# Flip thresholds of an SRAM cell: inferring the model from critical current pulses

## Problem

A model FinFET SRAM cell consists of two identical cross-coupled inverters. The voltages $v_1$ and $v_2$ of its storage nodes are measured from the metastable point. Each node has a capacitance $C$ to conductors of prescribed potential and none to the other node. Each inverter has a transconductance $g_m$ and an output conductance $g_o$, with $g_m>g_o\ge 0$. A disturbing current, counted positive when drawn out of node 1, has the constant value $I$ for $0<t<T$ and vanishes afterwards. Three premises complete the model.

1. The inverters respond linearly and without delay, with constant $C$, $g_m$ and $g_o$, over the voltages that the nodes pass through during the pulse.
2. The pulse begins at the instant at which the difference $x=v_1-v_2$ has the value $x_0>0$. This entry distance is the same for every pulse.
3. The sign of $x$ at the end of the pulse decides the bit that is finally stored. A negative sign is a flip.

In six runs the amplitude was raised at fixed duration until the cell flipped. The thresholds below are made for the exercise and rounded as data are. In run 6 a known capacitance $\Delta C$ was added from each node to ground, which leaves $g_m$, $g_o$ and $x_0$ unchanged.

| Run $i$ | Duration $T_i$ (ps) | Added capacitance (fF) | Threshold $I_i$ (µA) |
|---|---|---|---|
| 1 | 2 | 0 | 19.5 |
| 2 | 4 | 0 | 10.7 |
| 3 | 8 | 0 | 6.99 |
| 4 | 16 | 0 | 5.04 |
| 5 | 32 | 0 | 4.59 |
| 6 | 4 | 0.30 | 21.8 |

The errors $\varepsilon_i$ of $\ln I_i$, rounding included, are independent and Gaussian, with zero mean and standard deviation $\sigma$ = 2 %. The durations and $\Delta C$ are taken as free of error, except in part (f). Errors are propagated to first order, and the relative standard error $\sigma_X$ of a quantity $X$ means the standard deviation of $\ln X$.

**(a)** Derive the critical amplitude for a given duration, its limits for short and long pulses, and the critical duration for a given amplitude.

**(b)** Which parameters do runs 1 to 5 determine? Estimate them from runs 3 and 4 in closed form, with errors.

**(c)** Fit runs 1 to 5 together and derive the errors of the fit.

**(d)** Use run 6 to find $C$, $g_m-g_o$ and $x_0$, with errors.

**(e)** A neighbouring line is coupled to node 1 through an assumed capacitance $C_c$ = 0.08 fF. Its voltage falls linearly by an assumed swing $\Delta V$ = 0.7 V in $T_s$ = 10 ps. Does this spike flip the cell? Find the critical duration at the same amplitude, and the critical edge time at the same swing.

**(f)** How do calibration errors common to all runs affect the results?

## Solution

### (a) The threshold

Kirchhoff's current law at the two nodes reads

$$C\dot v_1=-g_m v_2-g_o v_1-I,\qquad C\dot v_2=-g_m v_1-g_o v_2 .$$

The sum $y=v_1+v_2$ obeys $C\dot y=-(g_m+g_o)y-I$, so it decays after the pulse. Subtracting the two equations gives an equation for the difference in which $y$ does not appear:

$$\dot x=\frac{x}{\tau}-\frac{I}{C},\qquad \tau=\frac{C}{g},\qquad g=g_m-g_o>0. \tag{1}$$

Without a disturbing current, $x$ grows as $e^{t/\tau}$ and keeps its sign. The line $x=0$ is therefore the separatrix between the two bits, and $\tau$ is the regeneration time.

Multiply (1) by $e^{-t/\tau}$ and integrate from the start of the pulse:

$$x(t)\,e^{-t/\tau}=x_0-\frac{I}{C}\int_0^t e^{-t'/\tau}\,dt'=x_0-\frac{I\tau}{C}\left(1-e^{-t/\tau}\right).$$

At the end of the pulse this is $x(T)=x_0e^{T/\tau}\,(1-I/I_c)$, where

$$I_c(T)=\frac{I_0}{1-e^{-T/\tau}},\qquad I_0=\frac{Cx_0}{\tau}=g\,x_0 . \tag{2}$$

By premise 3, **the cell flips if and only if $I>I_c(T)$.** At $I=I_c$ the trajectory is

$$x(t)=x_0\,\frac{1-e^{(t-T)/\tau}}{1-e^{-T/\tau}},$$

which falls monotonically from $x_0$ to zero. The threshold thus rests on (1) in the interval $0\le x\le x_0$.

With $u=T/\tau$, the critical charge $Q_c=I_cT$ is

$$Q_c=Q_0\,\frac{u}{1-e^{-u}},\qquad Q_0=Cx_0=I_0\tau . \tag{3}$$

For short pulses, $u\to0$, the expansion $Q_c=Q_0\,(1+u/2+\dots)$ shows that the threshold becomes the **fixed charge** $Q_0=Cx_0$. For long pulses, $u\to\infty$, equation (2) gives the **fixed current** $I_0=Cx_0/\tau$. Since $1-e^{-u}$ is smaller than both 1 and $u$, every finite duration has $I_c>I_0$ and $Q_c>Q_0$. Exceeding each of the two limits is necessary for a flip.

Solving (2) for the duration shows that a pulse of amplitude $I>I_0$ flips the cell when it lasts longer than

$$T_c=-\tau\ln\left(1-\frac{I_0}{I}\right). \tag{4}$$

The error analysis needs the response of the threshold to small changes of $I_0$, $\tau$ and $T$. Differentiating $\ln I_c=\ln I_0-\ln(1-e^{-u})$, with $\delta u=u\,(\delta\ln T-\delta\ln\tau)$, gives

$$\delta\ln I_c=a+s\,(b-\delta\ln T),\qquad s(u)=\frac{u}{e^u-1}, \tag{5}$$

where $a=\delta\ln I_0$ and $b=\delta\ln\tau$. The reciprocal $1/s=1+u/2+u^2/6+\dots$ is a power series with positive coefficients, so the sensitivity $s$ falls monotonically from 1 for short pulses to 0 for long ones. At fixed parameters, $d\ln I_c/d\ln T=-s$ and $d\ln Q_c/d\ln T=1-s$. The critical current therefore falls with duration, while the critical charge rises.

### (b) What the data determine, and a two-point estimate

Equation (2) contains the cell through $I_0$ and $\tau$. For any $k>0$, the replacement

$$(C,\;g,\;x_0)\to(kC,\;kg,\;x_0/k)$$

leaves both unchanged. Runs 1 to 5 can thus determine $I_0$, $\tau$ and their product $Q_0$, but no number of such runs separates $C$ from $x_0$.

Run 4 lasts twice as long as run 3. With $u=T_3/\tau$, the current $I_0$ cancels from the ratio of their thresholds:

$$r=\frac{I_3}{I_4}=\frac{1-e^{-2u}}{1-e^{-u}}=1+e^{-u}.$$

A ratio in the range $1<r<2$ has the unique solution

$$\tau=-\frac{T_3}{\ln(r-1)},\qquad I_0=I_3\,(2-r). \tag{6}$$

The data give $r$ = 1.387, hence $\tau$ = 8.4 ps and $I_0$ = 4.3 µA.

The solution passes through both data, so by (5) the errors satisfy $\varepsilon_3=a+s_3b$ and $\varepsilon_4=a+s_4b$, with $s_3=s(u)$ and $s_4=s(2u)$. Solving for $a$ and $b$,

$$b=\frac{\varepsilon_3-\varepsilon_4}{s_3-s_4},\qquad a=\frac{s_3\varepsilon_4-s_4\varepsilon_3}{s_3-s_4},\qquad s_3-s_4=\frac{u}{e^u+1}.$$

The variances of independent errors add, which gives

$$\sigma_\tau=\sqrt2\,\sigma\,\frac{e^u+1}{u},\qquad \sigma_{I_0}=\sigma\,\frac{\sqrt{s_3^2+s_4^2}}{s_3-s_4}. \tag{7}$$

At $u$ = 0.950 the relative standard errors are 10.7 % for $\tau$ and 5.2 % for $I_0$.

The factor $(e^u+1)/u$ diverges for both short and long pulses. Its minimum lies where $e^u(u-1)=1$, at $u$ = 1.28, and there $\sigma_\tau$ equals 5.08 $\sigma$. No pair of durations in the ratio 1 to 2 therefore gives $\tau$ to better than 10.2 % at the stated precision of the data.

### (c) Fit to runs 1 to 5

The errors of the logarithms are Gaussian and of equal variance, so the maximum-likelihood estimate minimises

$$\chi^2=\frac1{\sigma^2}\sum_{i=1}^{N}\left[\ln\frac{I_i}{I_c(T_i)}\right]^2=\frac1{\sigma^2}\sum_{i=1}^{N}\left[z_i(\tau)-\ln I_0\right]^2,$$

where $N=5$ and $z_i(\tau)=\ln\left[I_i\,(1-e^{-T_i/\tau})\right]$. Currents inside logarithms are expressed in µA, and a bar denotes the mean over these five runs.

Setting the derivative with respect to $\ln I_0$ to zero gives $\ln I_0=\bar z$. Since $dz_i/d\ln\tau=-s_i$, with $s_i=s(T_i/\tau)$, the second condition is a single equation for $\tau$:

$$\sum_{i=1}^{N}s_i(\tau)\,\left[z_i(\tau)-\bar z(\tau)\right]=0. \tag{8}$$

Its numerical solution, followed by $I_0=e^{\bar z}$ and $Q_0=I_0\tau$, gives

**$\tau$ = 7.54 ps, $I_0$ = 4.50 µA, $Q_0$ = 33.9 aC,**

where 1 aC equals 1 µA times 1 ps. The fitted thresholds and the residuals $\ln(I_i/I_c)$ are as follows.

| Run | Sensitivity $s_i$ | Fitted $I_c$ (µA) | Residual (%) |
|---|---|---|---|
| 1 | 0.873 | 19.29 | 1.1 |
| 2 | 0.758 | 10.92 | -2.0 |
| 3 | 0.561 | 6.87 | 1.7 |
| 4 | 0.289 | 5.11 | -1.3 |
| 5 | 0.062 | 4.56 | 0.6 |

The minimum is $\chi^2$ = 2.5. Five data and two parameters leave three degrees of freedom, for which $\chi^2$ has mean 3 and standard deviation $\sqrt6$. The value found lies within one standard deviation of that mean, so the data are consistent with (2).

The thresholds of runs 1 to 5 are compared in the figure with the curve (2) for the fitted $\tau$ = 7.54 ps and $I_0$ = 4.50 µA, on logarithmic axes. The curve approaches the fixed-charge limit $Q_0/T$ for short pulses and the fixed current $I_0$ for long ones, and it lies above both at every duration. The two limits cross at $T=\tau$, and the runs lie on both sides of this crossing, so they constrain both $Q_0$ and $I_0$.

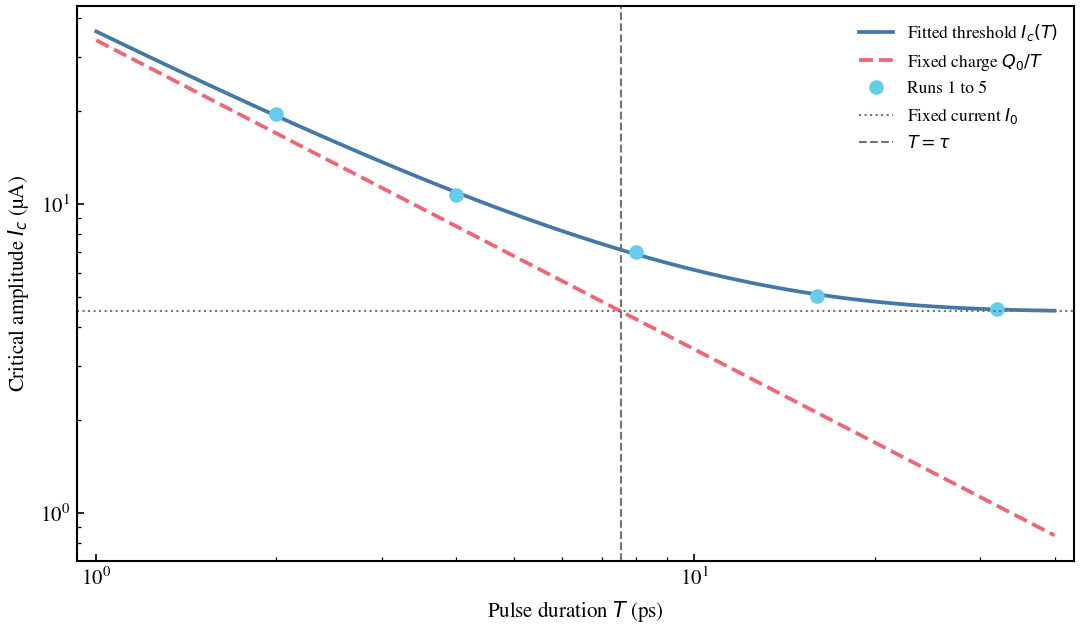

**Propagation of the errors.** Let the data deviate from the true thresholds by $\varepsilon_i$ and the fitted parameters from the true ones by $a$ and $b$. By (5) the residuals are $\varepsilon_i-a-s_ib$. Minimising the sum of their squares is a straight-line regression of $\varepsilon_i$ on $s_i$, with the solution

$$b=\frac1S\sum_{i=1}^{N}(s_i-\bar s)\,\varepsilon_i,\qquad a=\bar\varepsilon-\bar s\,b,\qquad S=\sum_{i=1}^{N}(s_i-\bar s)^2 .$$

The mean $\bar\varepsilon$ has variance $\sigma^2/N$, and $b$ has variance $\sigma^2/S$. Their covariance is proportional to $\sum_i(s_i-\bar s)$, which is zero. The error $\varepsilon_6$ of run 6 is independent of both.

Any quantity $X$ inferred below has an error of the form $\delta\ln X=p\,a+q\,b+w\,\varepsilon_6$, with constant coefficients. Written as $p\,\bar\varepsilon+(q-p\bar s)\,b+w\,\varepsilon_6$, this is a sum of three uncorrelated terms, so

$$\sigma_X^2=\sigma^2\left[\frac{p^2}{N}+\frac{(q-p\,\bar s)^2}{S}+w^2\right]. \tag{9}$$

At the fitted $\tau$, the sensitivities have $\bar s$ = 0.509 and $S$ = 0.446. With $w=0$, equation (9) gives:

| Quantity | $p$ | $q$ | Relative standard error (%) |
|---|---|---|---|
| $\tau$ | 0 | 1 | 3.0 |
| $I_0$ | 1 | 0 | 1.8 |
| $Q_0$ | 1 | 1 | 1.7 |

The error of $\tau$ is less than a third of that of the two-point estimate. The product $Q_0=I_0\tau$ is better determined than its factor $\tau$, because $a$ and $b$ have the negative covariance $-\sigma^2\bar s/S$. Their correlation coefficient is $-\bar s/\sqrt{\bar s^2+S/N}$ = -0.86.

A threshold predicted at a duration of sensitivity $s$ has $p=1$ and $q=s$. Its relative standard error is

$$\sigma_c(s)=\sigma\sqrt{\frac1N+\frac{(s-\bar s)^2}{S}} . \tag{10}$$

This is smallest at $s=\bar s$. The errors of the two limits $I_0$ and $Q_0$ are its end values, at $s=0$ and $s=1$.

### (d) Separating capacitance, conductance and entry distance

The added capacitance leaves $I_0=gx_0$ unchanged and lengthens the regeneration time to $\tau_L=(C+\Delta C)/g$. Equation (2), applied to run 6 with the fitted $I_0$, gives

$$\tau_L=-\frac{T_6}{\ln(1-I_0/I_6)},$$

which is 17.3 ps. Since $\tau_L-\tau=\Delta C/g$, the three parameters follow in turn:

$$g=\frac{\Delta C}{\tau_L-\tau},\qquad C=g\,\tau,\qquad x_0=\frac{I_0}{g}. \tag{11}$$

The thresholds depend on $g_m$ and $g_o$ through their difference $g$, so these two remain undetermined individually.

For the errors, put $b_L=\delta\ln\tau_L$ and $s_6=s(T_6/\tau_L)$. Equation (5) for run 6 reads $\varepsilon_6=a+s_6b_L$, whence $b_L=(\varepsilon_6-a)/s_6$. Define

$$\kappa=\frac{\tau}{\tau_L-\tau}=\frac{C}{\Delta C},\qquad \lambda=\frac{1+\kappa}{s_6}.$$

Differentiating the first of equations (11) gives $\delta\ln g=\kappa b-(1+\kappa)\,b_L$. The other two give $\delta\ln C=\delta\ln g+b$ and $\delta\ln x_0=a-\delta\ln g$. After $b_L$ is inserted,

$$\begin{aligned}
\delta\ln g&=\lambda a+\kappa b-\lambda\varepsilon_6,\\
\delta\ln C&=\lambda a+(1+\kappa)\,b-\lambda\varepsilon_6,\\
\delta\ln x_0&=(1-\lambda)\,a-\kappa b+\lambda\varepsilon_6 .
\end{aligned}$$

The last two lines add up to $a+b$, the error of $Q_0=Cx_0$. Run 6 thus decides how the product is divided between $C$ and $x_0$ and leaves the product itself unchanged.

The data give $s_6$ = 0.889, $\kappa$ = 0.771 and $\lambda$ = 1.99. Reading $p$, $q$ and $w$ from the three lines and using (9):

| Parameter | Value and standard error | Relative standard error (%) |
|---|---|---|
| $g$ | (30.7 ± 1.4) µS | 4.4 |
| $C$ | (0.231 ± 0.011) fF | 4.9 |
| $x_0$ | (146.6 ± 6.1) mV | 4.2 |

Run 6 by itself contributes $\lambda\sigma$ = 4.0 %, which accounts for more than half of each of the three variances. A larger $\Delta C$ lowers $\kappa$, and a shorter pulse raises $s_6$. Both changes reduce $\lambda$ towards its lower bound 1.

### (e) The coupling spike

To keep the cell symmetric, let node 2 have an equal capacitance $C_c$ to a quiet line. Both coupling capacitances were present, with their lines quiet, during the six runs, so $C_c$ is part of $C$. The spike begins at $x=x_0$, as premise 2 requires.

If $V_a$ is the voltage of the switching line, the current leaving node 1 through the coupling capacitance is $C_c(\dot v_1-\dot V_a)$. The first term is already contained in $C\dot v_1$. During the falling edge $\dot V_a=-\Delta V/T_s$, so the second term is a rectangular pulse of amplitude and charge

$$I_s=\frac{C_c\,\Delta V}{T_s},\qquad Q_s=C_c\,\Delta V .$$

These are $I_s$ = 5.60 µA and $Q_s$ = 56.0 aC, both treated as free of error. The spike exceeds $I_0$ in amplitude and $Q_0$ in charge, so it meets both necessary conditions of part (a), and the decision needs the full formula (2).

At $T_s/\tau$ = 1.33 the sensitivity is $s$ = 0.479. Equations (2) and (10) give

**$I_c(T_s)$ = (6.12 ± 0.06) µA,**

or a critical charge of 61.2 aC. Since $I_s<I_c$, **the spike does not flip the cell.** The margin $\ln(I_c/I_s)$ = 0.089 is 9.9 times the relative standard error of the threshold, which is 0.90 %. The threshold is better determined than either $I_0$ or $\tau$, because its sensitivity lies close to $\bar s$. It has $w=0$, so the error of run 6 does not enter. At this edge time the critical swing is $I_cT_s/C_c$ = 0.765 V, with the same relative error.

**Same amplitude, variable duration.** Equation (4) with $I=I_s$ gives $T_c$. The amplitude is prescribed, so $\delta\ln I_c=0$ in (5), and

$$\delta\ln T_c=\frac{a+sb}{s},\qquad \sigma_{T_c}=\frac{\sigma_c(s)}{s},$$

with $s=s(T_c/\tau)$ = 0.399. The result is **$T_c$ = (12.2 ± 0.3) ps.** Longer pulses of this amplitude flip the cell.

**Same swing, variable edge time.** The charge $Q_s$ is now fixed. By part (a), $Q_c$ rises monotonically from $Q_0$ without bound, so for $Q_s>Q_0$ the equation

$$\frac{I_0\,T_e}{1-e^{-T_e/\tau}}=Q_s$$

has a single root $T_e$. Holding $\ln I_c+\ln T$ constant in (5) gives

$$\delta\ln T_e=-\frac{a+sb}{1-s},\qquad \sigma_{T_e}=\frac{\sigma_c(s)}{1-s},$$

with $s=s(T_e/\tau)$ = 0.547. The result is **$T_e$ = (8.33 ± 0.17) ps.** Edges shorter than this flip the cell, because they deliver the same charge while the critical charge is lower.

### (f) Common calibration errors

Suppose that all reported currents are $k_I$ times the true ones, all reported durations $k_T$ times the true ones, and the reported $\Delta C$ is $k_C$ times the true one. Equation (2) keeps its form when $I_0$ is multiplied by $k_I$ and both $T$ and $\tau$ by $k_T$. The analysis therefore returns $k_II_0$, $k_T\tau$ and $k_T\tau_L$ with unchanged residuals, and $\chi^2$ cannot reveal these errors. By (11), the inferred parameters change as

$$Q_0\to k_Ik_T\,Q_0,\qquad g\to\frac{k_C}{k_T}\,g,\qquad C\to k_C\,C,\qquad x_0\to\frac{k_Ik_T}{k_C}\,x_0 .$$

The inferred capacitance is independent of the current and time calibrations, and the predicted threshold is independent of $k_C$. By (5), that threshold shifts to first order by

$$\delta\ln I_c=\ln k_I+s\ln k_T ,$$

a shift that does not decrease with the number of runs. With a correct time scale, the true threshold at $T_s$ is the inferred one divided by $k_I$. Under premises 1 to 3, and for the assumed coupling capacitance and swing, the fitted model cell therefore keeps its bit in the 10 ps spike as long as $k_I$ is below $I_c/I_s$ = 1.09.